# How does the low-pressure error of an energy-only master equation respond to changed conditions?

**Question.** I am modelling $\mathrm{H_2O \rightarrow H + OH}$ for water vapour highly diluted in argon process gas at 2500 K. To save effort I reduced my master equation in energy $E$ and angular momentum $J$ to one in $E$ alone. The high-pressure rate constant $k_\infty$ survived, but the low-pressure rate constant $k_0$ came out too large. Suppose I change one thing at a time:

1. double the argon pressure,
2. halve the rotational constant at the dissociation barrier,
3. cool the gas to 2000 K,
4. raise the dissociation threshold by 0.5 eV.

Can I predict how the true $k_0$ and the error respond before running anything?

---

**Answer.** Yes. The error depends on how much extra energy a rotating molecule needs to dissociate, measured in units of $k_BT$. Change 1 leaves the relative error alone, change 2 shrinks it, and changes 3 and 4 enlarge it.

## Where the error comes from

Let $E$ be the total energy, rotation included. Let $\rho(E,J)$ be the density of states and $N(E,J)$ the number of open channels at the barrier, both without the $2J+1$ orientations in space. I take $N=0$ wherever $\rho=0$. The microcanonical rate constant is $k(E,J)=N(E,J)/[h\rho(E,J)]$.

Suppose collisions keep $J$ microcanonically distributed at each $E$, and reaction does not distort this. Then each $J$ has a share proportional to $(2J+1)\rho(E,J)$, and averaging $k(E,J)$ over these shares gives

$$k(E)=\frac{\sum_J(2J+1)N(E,J)}{h\sum_J(2J+1)\rho(E,J)} .$$

At high pressure the energy distribution is $\sum_J(2J+1)\rho(E,J)\,e^{-E/k_BT}/Q$, with $Q$ the partition function. Multiplying by $k(E)$ cancels the density of states:

$$k_\infty=\frac{1}{hQ}\sum_J(2J+1)\int N(E,J)\,e^{-E/k_BT}\,dE .$$

This is also the result of the full equation, so both descriptions give the same $k_\infty$ after any of your changes.

At low pressure, take strong collisions: each one, at frequency $\omega$, redraws $E$ and $J$ from the Boltzmann distribution. A molecule placed above its own threshold $E_0(J)$ reacts before the next collision. Hence, as a first-order rate constant,

$$k_0=\frac{\omega}{Q}\sum_J(2J+1)\int_{E_0(J)}^\infty\rho(E,J)\,e^{-E/k_BT}\,dE .$$

The reduced equation has $k(E)>0$ as soon as $J=0$ is open. It therefore replaces every lower limit by $E_0\equiv E_0(0)$. With $E_0(J)$ rising with $J$, this counts closed rotating states as reactive, so $k_0^{\rm 1D}>k_0$. Call the overcount $C=k_0^{\rm 1D}/k_0$.

## A model that can be solved

Take a model triatomic, a spherical top with three classical harmonic vibrations:

$$\rho(E,J)\propto(2J+1)\,[E-BJ(J+1)]^2,\qquad E_0(J)=E_0+bBJ(J+1),$$

with $\rho=0$ for $E<BJ(J+1)$. Here $B$ is the molecule's rotational constant as an energy, and $b<1$ is the ratio of the barrier's rotational constant to it. I assume $E_0=$ 5 eV and $b=$ 0.15. The results below are the model's.

For $k_BT\gg B$ the sum over $J$ becomes an integral over rotational energy. At fixed $E$, the fraction $u=BJ(J+1)/E$ has the distribution

$$p(u)=\tfrac{105}{16}\sqrt u\,(1-u)^2,\qquad \langle u\rangle=\tfrac13,$$

while the total density of states grows as $E^{7/2}$. A state is open when $E>E_0+buE$, that is, when $E>E_0/(1-bu)$. With $\varepsilon=E_0/k_BT$,

$$\frac{k_0^{\rm 1D}}{\omega}=F(\varepsilon),\qquad \frac{k_0}{\omega}=\int_0^1p(u)\,F\!\left(\frac{\varepsilon}{1-bu}\right)du,$$

$$F(z)=\frac{1}{\Gamma(9/2)}\int_z^\infty t^{7/2}e^{-t}\,dt .$$

## Prediction by reasoning

A rotational share $u$ raises the threshold by the fraction $bu$, to first order in $b$. The response of $F$ to a fractional rise is $G=-d\ln F/d\ln\varepsilon$. Averaging over $u$ gives

$$\ln C\approx\frac{b\,G(\varepsilon)}{3},\qquad \frac1{G(\varepsilon)}=\int_1^\infty s^{7/2}e^{-\varepsilon(s-1)}\,ds .$$

The integral falls as $\varepsilon$ grows, so $G$ increases with $\varepsilon$. At the starting point $\varepsilon=$ 23.2 and $G=$ 19.9.

**1. Double the pressure.** At fixed temperature $\omega$ doubles. Both low-pressure rate constants double, and $C$ stays put.

**2. Halve $b$, keeping $E_0$ and $B$.** Rotating molecules need less extra energy, so $k_0$ rises, by about $e^{bG/6}=$ 1.64. The lowest threshold has not moved, so $k_0^{\rm 1D}$ does not respond at all.

**3. Cool the gas, keeping $\omega$ fixed.** Now $\varepsilon$ rises to 29.0. For $\varepsilon\gg7/2$, the leading term is $F\propto\varepsilon^{7/2}e^{-\varepsilon}$. Including the change in $C$, with primes for the new values,

$$\frac{k_0'}{k_0}\approx\left(\frac{\varepsilon'}{\varepsilon}\right)^{7/2}e^{-(\varepsilon'-\varepsilon)}\,e^{-b(G'-G)/3},$$

which is 0.00494. The last factor is below 1: the true rate constant falls more steeply than the one-dimensional one.

**4. Raise $E_0$, keeping $T$ and $b$.** The same formula applies with $\varepsilon'=$ 25.5, and predicts a factor of 0.122. Again $C$ grows.

The signs in 3 and 4 do not rest on the expansion in $b$. At each $u$, the logarithmic slope of $F(\varepsilon/(1-bu))/F(\varepsilon)$ with respect to $\ln\varepsilon$ is $G(\varepsilon)-G(\varepsilon/(1-bu))$. This is negative for $u>0$ because $G$ increases, so $C$ must rise with $\varepsilon$.

## Prediction by calculation

Integrating over $u$ without expanding in $b$ gives the following. Factors are relative to the starting point.

| Change | $k_0$ factor, reasoned | $k_0$ factor, calculated | $k_0^{\rm 1D}$ factor | Overcount $C$ |
|---|---:|---:|---:|---:|
| None | 1 | 1 | 1 | 2.40 |
| 1. Pressure doubled | 2 | 2 | 2 | 2.40 |
| 2. $b$ halved | 1.64 | 1.50 | 1 | 1.60 |
| 3. Cooled to 2000 K | 0.00494 | 0.00526 | 0.00639 | 2.91 |
| 4. $E_0$ raised by 0.5 eV | 0.122 | 0.125 | 0.135 | 2.60 |

Each reasoned factor lies within one fifth of the calculated one. For scale, an assumed $\omega=$ 10¹⁰ s⁻¹ gives a starting $k_0$ of 2100 s⁻¹, against 5040 s⁻¹ from the reduced equation.

You can check the integral over rotational energy by summing over integer $J$ instead. With an assumed $B=$ 2 meV, the sum gives a starting overcount of 2.40.

## What this means for your correction

Dividing $k_0^{\rm 1D}$ by a fixed $C$ handles change 1, but not the others. After change 2 it misses the entire rise in $k_0$. After changes 3 and 4 it leaves $k_0$ too large, because the required divisor has grown.

The overcount $C$ climbs on cooling along every curve, and it is larger for the raised threshold and much smaller for the halved $b$. The curves show $C$ from the full integral over $u$ against temperature, for the starting values $E_0=$ 5 eV and $b=$ 0.15, and with either $E_0$ raised by 0.5 eV or $b$ halved while the other is held fixed.

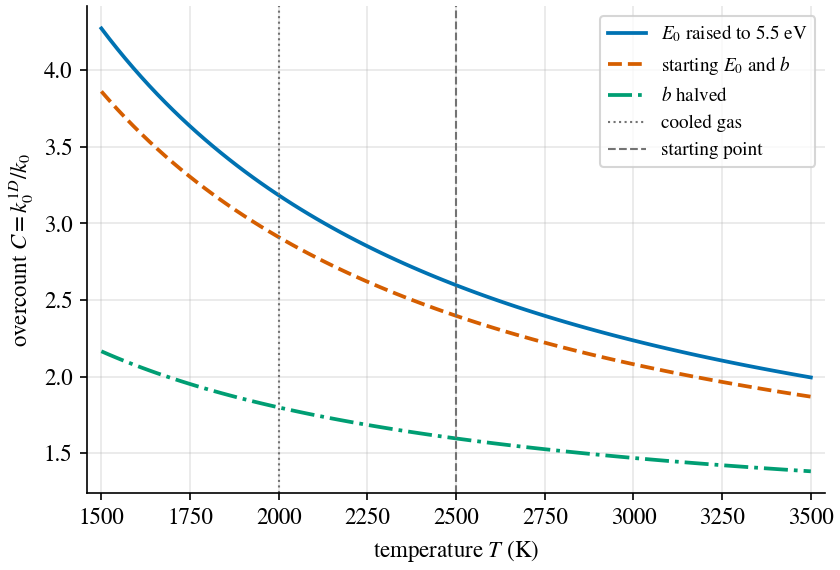

The temperature trend also affects an Arrhenius fit at fixed $\omega$. Since $C$ increases on cooling, $k_0^{\rm 1D}$ gives too small an activation energy. To get both the value and its response right, keep the separate thresholds $E_0(J)$ when you calculate $k_0$.